Question: Where does the 2^(−a) in Everhart's backscatter yield come from?

I am working out how many beam electrons come back out of a thick carbon substrate in electron-beam lithography. Everhart's single-scattering model gives, for normal incidence,

η = (a − 1 + 2^(−a)) / (a + 1),

where a is a dimensionless strength of large-angle scattering over the electron range R. The square of the energy falls linearly along the path and reaches zero at R, and each returning electron has made one Rutherford deflection beyond a right angle. How does the formula follow from this, and why is there a power of 2 in it? For bulk carbon I would like to use a = 0.045 Z, where the coefficient 0.045 is an assumed model parameter and Z is the atomic number.

Answer:

The 2 comes from the return trip. An electron that turns around deeper than R/2 has too little range left to reach the surface, even if it heads straight back. The fraction of the beam that gets to R/2 without turning is 2^(−a). The derivation below shows both facts and then adds up the electrons that escape.

PREMISES

1. The target is homogeneous, fills the half-space x > 0 and contains n nuclei per unit volume. Electrons enter along +x with kinetic energy E₀ and are treated non-relativistically.

2. After a path length s inside the target the energy obeys

E² = E₀² (1 − s/R).

3. An electron moves straight inward until its first deflection by more than π/2. Smaller deflections are ignored. After the large deflection it moves in a straight line and is not deflected again.

4. The large deflection is elastic and follows the Rutherford law for an unscreened, fixed point nucleus of charge Ze.

5. An electron counts as backscattered if it reaches the surface with E > 0. There is no surface barrier, and secondary electrons are not counted.

The scattering angle θ is measured from the inward direction, so θ = π means straight back. Depth is written as y = x/R.

STEP 1: THE CROSS-SECTION BEYOND A GIVEN ANGLE

With k = Ze²/(4πε₀), the Rutherford law is

dσ/dΩ = k² / (16 E² sin⁴(θ/2)).

To get the cross-section for all deflections larger than θ, integrate over dΩ = 2π sin θ′ dθ′ from θ to π. Using sin θ′ = 2 sin(θ′/2) cos(θ′/2),

σ(>θ) = (πk²/4E²) ∫ from θ to π of cos(θ′/2) / sin³(θ′/2) dθ′.

The integrand is the derivative of −1/sin²(θ′/2). The integral is therefore 1/sin²(θ/2) − 1 = cot²(θ/2), and

σ(>θ) = (πk²/4E²) cot²(θ/2).

At θ = π/2 the cotangent is 1, so the cross-section for turning back at all is

σ_back = πk²/(4E²).

STEP 2: HOW MANY ELECTRONS REACH DEPTH y WITHOUT TURNING

An electron that has not turned has travelled a path s = x, so its energy satisfies E² = E₀²(1 − y). Its probability of turning back between y and y + dy is

n σ_back R dy = a dy/(1 − y), with a = πnk²R/(4E₀²).

This defines the scattering strength a. It is the turning probability per unit of y at the entrance energy.

Let P(y) be the fraction of the beam that has not yet turned. Each turn removes an electron from this group, so

dP/dy = −a P/(1 − y), P(0) = 1.

Separating the variables gives ln P = a ln(1 − y), hence

P(y) = (1 − y)^a.

At half the range, P(1/2) = 2^(−a).

STEP 3: WHICH TURNED ELECTRONS GET OUT

Suppose the turn happens at depth x and sends the electron off at angle θ > π/2. Write μ = −cos θ, which lies between 0 and 1. The way back to the surface has length x/μ, so the total path at the surface is x + x/μ. By premise 2 the electron still has energy there if

x + x/μ < R, that is, μ > y/(1 − y).

Since μ cannot exceed 1, escape requires y/(1 − y) < 1, or y < 1/2. This is the depth limit at half the range.

For y < 1/2, the escaping electrons are those deflected by more than θₘ, where cos θₘ = −y/(1 − y). Their share of all electrons turning at this depth is a ratio of two cross-sections at the same energy:

σ(>θₘ)/σ_back = cot²(θₘ/2) = (1 + cos θₘ)/(1 − cos θₘ).

Insert cos θₘ and multiply numerator and denominator by 1 − y. The numerator becomes (1 − y) − y = 1 − 2y, and the denominator becomes (1 − y) + y = 1. The escape probability after a turn at depth y is therefore

1 − 2y.

It is 1 at the surface and falls linearly to 0 at half the range.

STEP 4: ADDING UP THE DEPTHS

The contribution of a layer dy is the product of three factors: the fraction arriving, the probability of turning in the layer, and the probability of escaping afterwards. Thus

η = ∫ from 0 to 1/2 of (1 − y)^a · a/(1 − y) · (1 − 2y) dy.

Substitute u = 1 − y. Then 1 − 2y = 2u − 1, and the limits become 1/2 and 1:

η = ∫ from 1/2 to 1 of a u^(a−1) (2u − 1) du

= [ 2a u^(a+1)/(a + 1) − u^a ] from 1/2 to 1.

The upper limit gives 2a/(a + 1) − 1 = (a − 1)/(a + 1).

The lower limit gives a 2^(−a)/(a + 1) − 2^(−a) = −2^(−a)/(a + 1), because 2 · (1/2)^(a+1) = 2^(−a).

Subtracting the lower value from the upper one yields

η = (a − 1 + 2^(−a)) / (a + 1),

which is the formula in the question. It holds for any a > 0 under the five premises.

WHAT HAPPENS TO THE BEAM ENERGY

E₀ appears in the formula through a alone. Premise 2 says that E² drops by C = E₀²/R per unit path. If C is a constant of the material, then R = E₀²/C, and

a = πnk²/(4C).

The beam energy has cancelled, so in this case η is the same for every E₀ within the premises.

A CHECK FOR WEAK SCATTERING

If the loss of electrons from the inward beam is ignored, P is replaced by 1 and the integral in step 4 becomes

a ∫ from 0 to 1/2 of (1 − 2y)/(1 − y) dy = a ∫ from 1/2 to 1 of (2 − 1/u) du = a(1 − ln 2).

Since P ≤ 1, this is an upper bound on η. Expanding 2^(−a) = 1 − a ln 2 + … in the full formula gives the same first-order term, as it should, because P → 1 when a → 0.

NUMBERS FOR BULK CARBON

With Z = 6 and the assumed coefficient 0.045,

a = 0.045 × 6 = 0.27.

The power of 2 is 2^(−a) = 0.8293, so

η = (0.27 − 1 + 0.8293) / (0.27 + 1) = 0.0782.

The model thus sends 7.8 % of the incident electrons back out. The weak-scattering bound a(1 − ln 2) is 0.0829, which lies above this value as required.

The whole beam can be accounted for in three groups:

• Turned back before R/2 and escaped: 0.0782
• Turned back before R/2 but stopped inside: 0.0925
• Reached R/2 without turning, and so stayed inside: 0.8293

The first two groups together make up 1 − 2^(−a) = 0.1707 of the beam. More than half of the electrons that turn back in the front half of the range therefore still fail to get out. These figures belong to the model with its assumed coefficient; they are not measured properties of carbon.

The curve for electrons that turn and escape falls to zero at y = 1/2, while the curve for all turns keeps rising with depth. Both show the fraction of the incident beam per unit of y, at a fixed a = 0.27. The area under the escape curve is η, and the area between the two curves up to y = 1/2 is the group that turned back before R/2 but stopped inside.

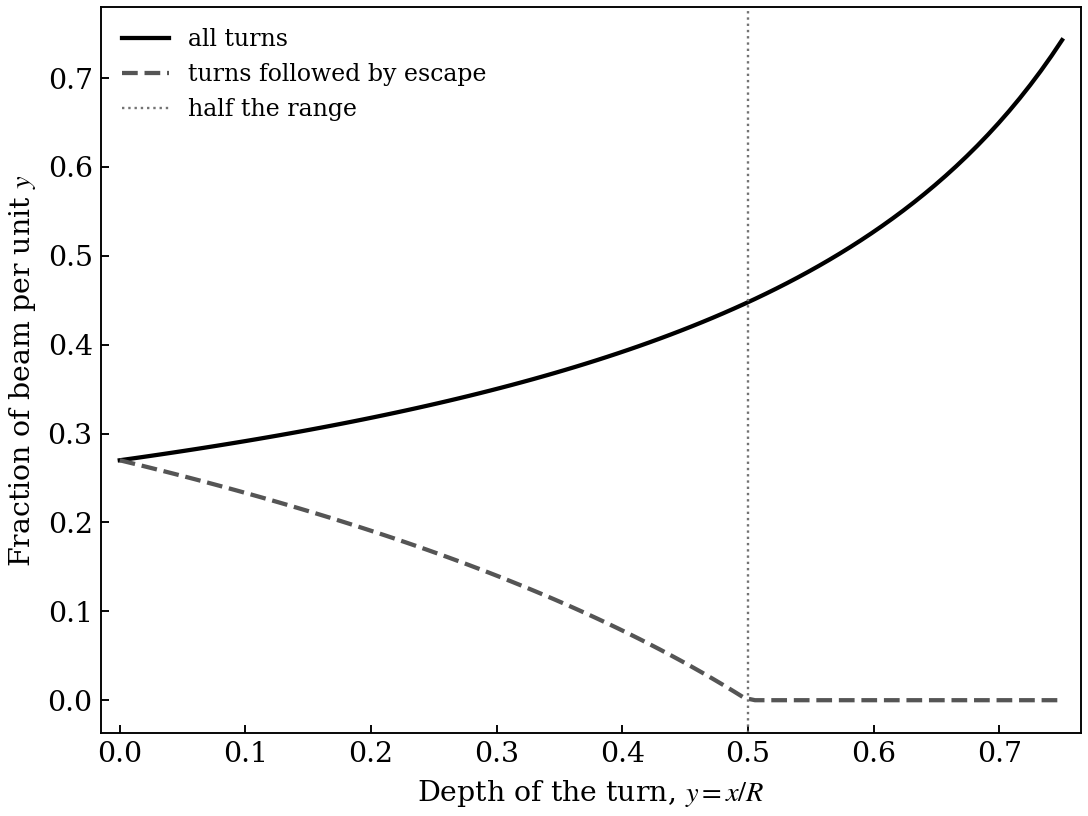

